SOUND DISPERSION AND BULK VISCOSITY FROM A RELAXING INTERNAL VARIABLE

Premises and conventions

A fluid has mass density ρ, flow velocity v, and energy u and entropy s per unit mass. One further scalar ξ, the internal variable, describes a degree of freedom that takes a finite time to reach equilibrium. D/Dt is the time derivative following the flow. We work under five premises.

P1. Each fluid element has an equation of state u(ρ, s, ξ), also when ξ is out of equilibrium, with

    du = T ds + (p/ρ²) dρ − A dξ.   (1)

This defines the temperature T, the pressure p and the affinity A. Internal equilibrium means A = 0.

P2. The stress is the isotropic pressure p(ρ, s, ξ). The model has no separate viscous stress, no heat conduction and no diffusion.

P3. To first order in A, the internal variable changes at the rate Dξ/Dt = LA, with a nonzero kinetic coefficient L.

P4. The reference state is uniform, at rest and in internal equilibrium. It is stable: ∂²u/∂ξ² at fixed ρ and s is positive, and so is the equilibrium adiabatic compressibility.

P5. Deviations from the reference state, written δρ, δp and so on, are kept to first order in the equations of motion. Their coefficients are evaluated in the reference state.

Plane waves vary as exp[i(kx − ωt)], with real ω > 0 and complex k = k′ + iα. The amplitude decays as exp(−αx) and the intensity as exp(−2αx). The frequency is ν = ω/(2π), the phase velocity is V = ω/k′, and the wavelength is λ = 2π/k′. The absorption per wavelength is μ = αλ, so it refers to the amplitude.

Problem 1. Entropy production and the relaxation time

(a) Find the rate at which the entropy of a fluid element grows, and fix the sign of L.
(b) Linearise the equation for ξ and find its relaxation time τ at fixed density and entropy.

Solution

(a) Under P2 the balances of mass and energy are

    Dρ/Dt = −ρ ∇·v,    ρ Du/Dt = −p ∇·v.

Together they give Du/Dt = (p/ρ²) Dρ/Dt. When we insert this in (1), the compression work cancels and leaves

    T Ds/Dt = A Dξ/Dt = LA².   (2)

The entropy production is the product of a force, A, and a flux, Dξ/Dt. The second law and P3 require L > 0. Since A vanishes in the reference state, (2) is of second order in the deviations. A sound wave therefore has δs = 0 to first order, even though it dissipates energy.

(b) Define two second derivatives of u(ρ, s, ξ) in the reference state:

    a = ∂²u/∂ξ²,    b = ∂²u/∂ρ∂ξ.

By P4, a > 0. From (1), A = −∂u/∂ξ, so with δs = 0

    A = −a δξ − b δρ.   (3)

The affinity vanishes when δξ equals δξ_eq = −(b/a) δρ, the equilibrium value for the momentary density. To first order D/Dt can be replaced by ∂/∂t, and P3 becomes

    ∂δξ/∂t = −(δξ − δξ_eq)/τ,    τ = 1/(La).   (4)

If ρ and s are held fixed, δξ_eq is constant and δξ approaches it as exp(−t/τ). The time τ thus combines a kinetic coefficient, L, with a thermodynamic curvature, a.

Problem 2. Two sound speeds and the dispersion relation

Define the frozen sound speed c∞ by c∞² = ∂p/∂ρ at fixed s and ξ. Define the equilibrium sound speed c₀ by c₀² = ∂p/∂ρ at fixed s and A = 0.

(a) Show that c∞ ≥ c₀.
(b) Find the complex sound speed c(ω) and the dispersion relation.
(c) Find the relaxation time τ_p at fixed pressure and entropy.

Solution

(a) From (1), p = ρ² ∂u/∂ρ. Its derivative with respect to ξ is ρ²b, so

    δp = c∞² δρ + ρ²b δξ.   (5)

In internal equilibrium δξ = −(b/a) δρ, and (5) gives c₀² = c∞² − ρ²b²/a. We call the difference Δ:

    Δ = c∞² − c₀² = ρ²b²/a ≥ 0.   (6)

The inequality follows from a > 0, and P4 also gives c₀² > 0. The two speeds coincide when b = 0, that is, when compression does not shift the equilibrium value of ξ. From here on we take b ≠ 0, so that Δ > 0.

(b) For a time dependence exp(−iωt), equation (4) reads (1 − iωτ) δξ = δξ_eq. Hence

    δξ = −(b/a) δρ/(1 − iωτ).   (7)

Inserting this in (5) gives δp = c²(ω) δρ, with

    c²(ω) = c∞² − Δ/(1 − iωτ) = (c₀² − iωτ c∞²)/(1 − iωτ).   (8)

The linearised balances of mass and momentum for a longitudinal plane wave are

    −iω δρ + ikρ v = 0,    −iωρ v + ik δp = 0.

Eliminating v gives ω² δρ = k² δp, and so the dispersion relation is

    k² = ω²/c²(ω).   (9)

For ωτ → 0 the internal variable follows the density and c² → c₀². For ωτ → ∞ equation (7) gives δξ → 0, the variable is frozen, and c² → c∞².

(c) With δp = 0, equation (5) gives δρ = −ρ²b δξ/c∞². Then (3) becomes

    A = −(a − ρ²b²/c∞²) δξ = −a (c₀²/c∞²) δξ.

By P3, δξ now decays with the time constant

    τ_p = τ c∞²/c₀².   (10)

This is longer than τ. A relaxation time is therefore defined together with the quantities that are held fixed, and the one in (8) is taken at fixed density and entropy.

Problem 3. Absorption per wavelength

(a) Find V, α and μ at any frequency.
(b) Find the position and height of the maximum of μ, and the form of the height for weak dispersion, c∞ − c₀ ≪ c₀.
(c) Find α in the limits of low and high frequency.

Solution

(a) Put y = ωτ. Multiplying the numerator and denominator of (8) by 1 + iy separates the real and imaginary parts:

    c² = (c₀² + y²c∞² − iyΔ)/(1 + y²).

The real part is positive and the imaginary part negative. We can therefore write c² = |c|² exp(−iφ), with a loss angle φ between 0 and π/2:

    tan φ = yΔ/(c₀² + y²c∞²),    |c|⁴ = (c₀⁴ + y²c∞⁴)/(1 + y²).   (11)

The root of (9) that travels toward positive x is k = (ω/|c|) exp(iφ/2). Its real and imaginary parts give

    V = |c|/cos(φ/2),    α = (ω/|c|) sin(φ/2),    μ = 2π tan(φ/2).   (12)

Since α > 0, the wave decays in the direction in which it travels.

(b) By (12), μ increases with φ, so it peaks where tan φ does. From (11),

    d(tan φ)/dy = Δ (c₀² − y²c∞²)/(c₀² + y²c∞²)².

The derivative changes sign once, from positive to negative, at y = c₀/c∞. The maximum thus lies at the angular frequency ω_m given by

    ω_m τ = c₀/c∞.   (13)

By (10) this is the same as ω_m = 1/√(τ τ_p). At the maximum,

    tan φ_m = (c∞² − c₀²)/(2c₀c∞).

It follows that sin φ_m = (c∞² − c₀²)/(c∞² + c₀²) and cos φ_m = 2c₀c∞/(c∞² + c₀²). The identity tan(φ/2) = sin φ/(1 + cos φ) then gives the height

    μ_m = 2π (c∞ − c₀)/(c∞ + c₀).   (14)

For weak dispersion φ is small, and 2 tan(φ/2) can be replaced by tan φ. This gives the weak-dispersion form

    μ_m ≈ μ_w = π (c∞² − c₀²)/(2c₀c∞).   (15)

Dividing (15) by (14) shows the size of the error:

    μ_w/μ_m = (c∞ + c₀)²/(4c₀c∞) = 1 + (c∞ − c₀)²/(4c₀c∞).   (16)

The relative error is of second order in the difference of the two speeds. Neither height contains τ. The thermodynamics sets the height of the peak, and the kinetic coefficient moves the peak along the frequency axis.

(c) For y → 0, equation (8) gives c² = c₀² − iyΔ to first order in y. Then k = (ω/c₀)[1 + iyΔ/(2c₀²)], and

    α → ω²τΔ/(2c₀³).   (17)

For y → ∞, equation (8) gives c² = c∞² − iΔ/y to first order in 1/y. Then k = (ω/c∞)[1 + iΔ/(2y c∞²)], and

    α → α∞ = Δ/(2τc∞³).   (18)

The absorption per unit length starts as ω² and tends to a constant. The absorption per wavelength falls again at high frequency because the wavelength shrinks while α levels off.

Problem 4. Bulk viscosity

The bulk viscosity ζ is defined by p − p_eq = −ζ ∇·v, where p_eq is the equilibrium pressure at the momentary density and entropy.

(a) Find ζ(ω) and its low-frequency limit.
(b) Relate ζ(ω) to the pressure that follows a sudden compression.
(c) Show that ζ(ω) accounts for the entropy production (2).
(d) Express the low-frequency viscosity through ω_m and μ_m.

Solution

(a) To first order δp_eq = c₀² δρ. From (8),

    δp − δp_eq = (c² − c₀²) δρ = −iωτΔ δρ/(1 − iωτ).

The mass balance gives ∇·v = iω δρ/ρ. Comparison with the definition yields

    ζ(ω) = ρτΔ/(1 − iωτ).   (19)

For ωτ ≪ 1 this becomes the real constant

    ζ₀ = ρτ (c∞² − c₀²),   (20)

which is positive by (6). A fluid with no viscous stress in its premises thus behaves, in slow compression, as a fluid with bulk viscosity ζ₀. In terms of ζ₀, the low-frequency absorption (17) is

    α_ζ = ζ₀ω²/(2ρc₀³).   (21)

(b) Let the density step by δρ at t = 0 and then stay constant. Equation (4) gives δξ = −(b/a)[1 − exp(−t/τ)] δρ, and (5) gives

    δp(t) = [c₀² + Δ exp(−t/τ)] δρ.

The pressure jumps to its frozen value and then relaxes to its equilibrium value. The decaying part of the bulk modulus ρ δp/δρ is K(t) = ρΔ exp(−t/τ). Integrating over t from 0 to ∞,

    ∫ K(t) exp(iωt) dt = ρτΔ/(1 − iωτ) = ζ(ω).

In particular, ζ₀ is the area under K(t).

(c) By (2) and P3, the heat dissipated per unit volume and time is ρT Ds/Dt = (ρ/L)(∂δξ/∂t)². The square of a real oscillation averages over a cycle to half the squared modulus of its complex amplitude. With (7) and 1/L = aτ, the mean dissipation is

    (1/2) ρτ (b²/a) ω² |δρ|²/(1 + y²).

Now use b²/a = Δ/ρ² and ω|δρ| = ρ|∇·v|. The mean dissipation becomes

    (1/2) ρτΔ |∇·v|²/(1 + y²) = (1/2) Re ζ(ω) |∇·v|².

The real part of the viscosity found from the stress is thus the one found from the entropy production, at every frequency.

(d) Put q = c∞/c₀. Equation (13) gives τ = 1/(qω_m), so (20) becomes ζ₀ = ρc₀²(q − 1/q)/ω_m. Solving (14) for q gives q = (2π + μ_m)/(2π − μ_m). Therefore

    ζ₀ = (ρc₀²/ω_m) · 8πμ_m/(4π² − μ_m²).   (22)

The density, the equilibrium sound speed, and the position and height of the peak together determine the bulk viscosity.

Problem 5. An ideal gas with a slow vibration

Take an ideal gas of molecules of mass m, with r = k_B/m and p = ρrT, where k_B is the Boltzmann constant. Translation and rotation share the temperature T and have a constant heat capacity fr per unit mass at constant volume. Each molecule also has n harmonic modes with the same quantum k_Bθ. These are thermally populated at their own temperature T_v. The internal variable is their energy per unit mass,

    ξ = e(T_v) = nrθ/[exp(θ/T_v) − 1].

Assume that it relaxes according to

    Dξ/Dt = [e(T) − ξ]/τ_T,   (23)

so that τ_T is the relaxation time at fixed T. Find A, c∞, c₀, τ and ζ₀.

Solution

Write the vibrational heat capacity per unit mass as de/dT = gr. Differentiation gives

    g = n z² exp(z)/[exp(z) − 1]²,    z = θ/T.   (24)

The entropy is the sum of two parts. Translation and rotation hold the energy u − ξ at temperature T, and the vibration holds ξ at T_v. Hence

    ds = [du − dξ − (p/ρ²) dρ]/T + dξ/T_v.

Comparison with (1) identifies the affinity:

    A = T/T_v − 1,

which is (δT − δT_v)/T to first order. With δs = 0, equation (1) gives δu = (p/ρ²) δρ, or

    fr δT + δξ = rT δρ/ρ,    with δξ = gr δT_v.   (25)

Solving these for δT and δT_v and inserting them in A gives

    A = δρ/(fρ) − (1/f + 1/g) δξ/(rT).

By comparison with (3),

    a = (f + g)/(fg rT),    b = −1/(fρ).

For the frozen speed, set δξ = 0 in (25). Then δT/T = δρ/(fρ), and δp = rT δρ + ρr δT gives c∞². Equation (6) gives Δ, and c₀² follows by subtraction:

    c∞² = rT (1 + 1/f),    Δ = rT g/[f(f + g)],    c₀² = rT [1 + 1/(f + g)].   (26)

To first order the right side of (23) is gr(δT − δT_v)/τ_T = grT A/τ_T. This has the form of P3, with L = grT/τ_T. Equation (4) then gives

    τ = τ_T f/(f + g).   (27)

The time τ is shorter than τ_T. At fixed density and entropy, the energy that enters the vibration is taken from translation and rotation, so T moves toward T_v while T_v moves toward T.

Inserting (26) and (27) in (20), and using p = ρrT, we obtain

    ζ₀ = p τ_T g/(f + g)².   (28)

A second route confirms (27). For a wave, (23) gives δT_v = δT/(1 − iωτ_T). By (25) the gas then responds with the heat capacity r[f + g/(1 − iωτ_T)], so that

    c²(ω) = rT {1 + 1/[f + g/(1 − iωτ_T)]}.

Clearing the fractions reproduces (8), with the speeds (26) and the time (27).

Problem 6. A model of dry CO₂: speeds, peak and viscosity

Model dry CO₂ in a process-gas line as the gas of Problem 5, at p = 100 kPa (1 bar) and T = 300 K, with molecular mass m = 44 amu. The remaining parameters are assumed:

- classical translation and rotation of a linear molecule, f = 2.5;
- one degenerate vibration, with n = 2 and θ = 1000 K;
- one relaxation time at fixed temperature, τ_T = 6 µs.

The results that follow belong to this model and are not measured properties of CO₂.

(a) Find the two sound speeds.
(b) Find τ, and the frequency and height of the absorption peak.
(c) Find the low-frequency bulk viscosity.

Solution

(a) The density is ρ = p/(rT) = 1.76 kg/m³. With z = 3.33, equation (24) gives g = 0.852. From (26),

    c₀ = 271.3 m/s,    c∞ = 281.7 m/s,    Δ = 5770 m²/s².

The frozen speed exceeds the equilibrium speed by 3.84 %.

(b) Equation (27) gives τ = 4.47 µs, and (10) gives τ_p = 4.82 µs. By (13) the peak lies at ω_m τ = 0.963, which corresponds to the frequency

    ν_m = ω_m/(2π) = 34.3 kHz.

Its height, from (14), is μ_m = 0.11847. The weak-dispersion form (15) gives μ_w = 0.11851, larger by 0.036 %, in agreement with (16). At the peak the amplitude falls to 1/e of its initial value within 1/μ_m = 8.44 wavelengths.

(c) Equation (20) gives

    ζ₀ = ρτ (c∞² − c₀²) = 0.0455 Pa·s.

The same value follows from the gas formula (28) and from the peak formula (22). Putting τ_T in place of τ in (20) would overstate it by the factor (f + g)/f = 1.34.

Problem 7. A model of dry CO₂: the spectrum

Keep the gas of Problem 6.

(a) Compute V, α and μ from 1 kHz to 1000 kHz, and compare α with the value α_ζ of the low-frequency ω² law (21).
(b) Find the fraction of its amplitude that a plane wave at ν_m retains over a path ℓ = 10 cm.

Solution

(a) For each frequency we form y = 2πντ, take φ and |c| from (11), and insert them in (12). The value of α_ζ comes from (21).

    ν = 1 kHz:  V = 271.3 m/s,  α = 0.0255 m⁻¹,  μ = 0.00691,  α_ζ/α = 1.00

    ν = 10 kHz:  V = 272.1 m/s,  α = 2.34 m⁻¹,  μ = 0.0638,  α_ζ/α = 1.09

    ν = 30 kHz:  V = 275.8 m/s,  α = 12.8 m⁻¹,  μ = 0.117,  α_ζ/α = 1.80

    ν = 100 kHz:  V = 280.6 m/s,  α = 25.9 m⁻¹,  μ = 0.0727,  α_ζ/α = 9.85

    ν = 1000 kHz:  V = 281.7 m/s,  α = 28.8 m⁻¹,  μ = 0.00811,  α_ζ/α = 886

At 1 kHz, where ωτ = 0.0281, the ω² law (21) reproduces the absorption to within 0.09 %. At 1000 kHz, where ωτ = 28.1, the absorption has reached 99.9 % of the limit α∞ = 28.8 m⁻¹ given by (18). There the ω² law (21) overstates it by a factor of 886.

The full absorption coefficient α from (12) is compared with the ω² law (21) and the limit α∞ from (18) on logarithmic axes, for the model gas at p = 100 kPa and T = 300 K with τ_T = 6 µs. The two curves coincide at low frequency and separate as ν approaches ν_m = 34.3 kHz, where the absorption per wavelength peaks. Above ν_m the full result levels off at α∞ while α_ζ keeps rising, so the constant bulk viscosity ζ₀ describes the absorption only well below ν_m.

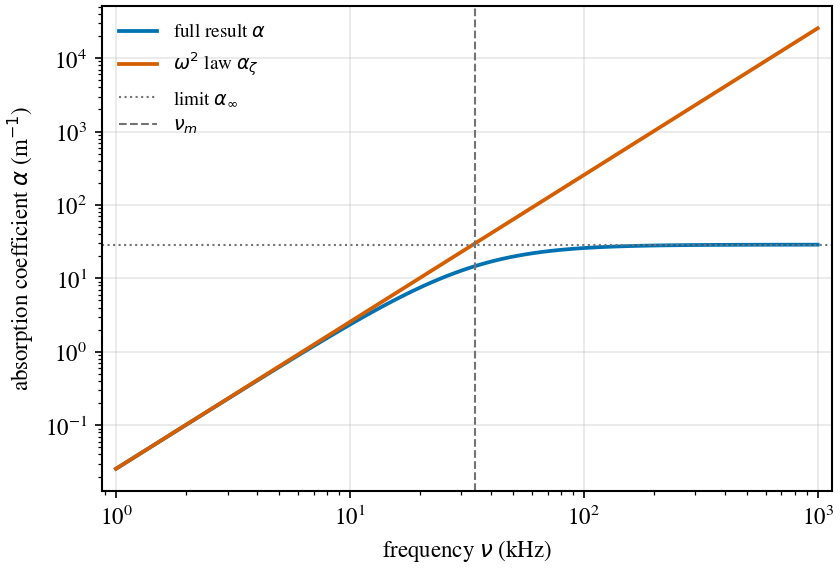

(b) At ν_m, equations (11) and (12) give V = 276.5 m/s and λ = V/ν_m = 8.07 mm. The absorption coefficient is α = μ_m/λ = 14.7 m⁻¹. The low-frequency ω² law (21) would give 29.9 m⁻¹, about twice as much. Over 10 cm of the model gas, the wave retains the fraction exp(−αℓ) = 0.230 of its amplitude.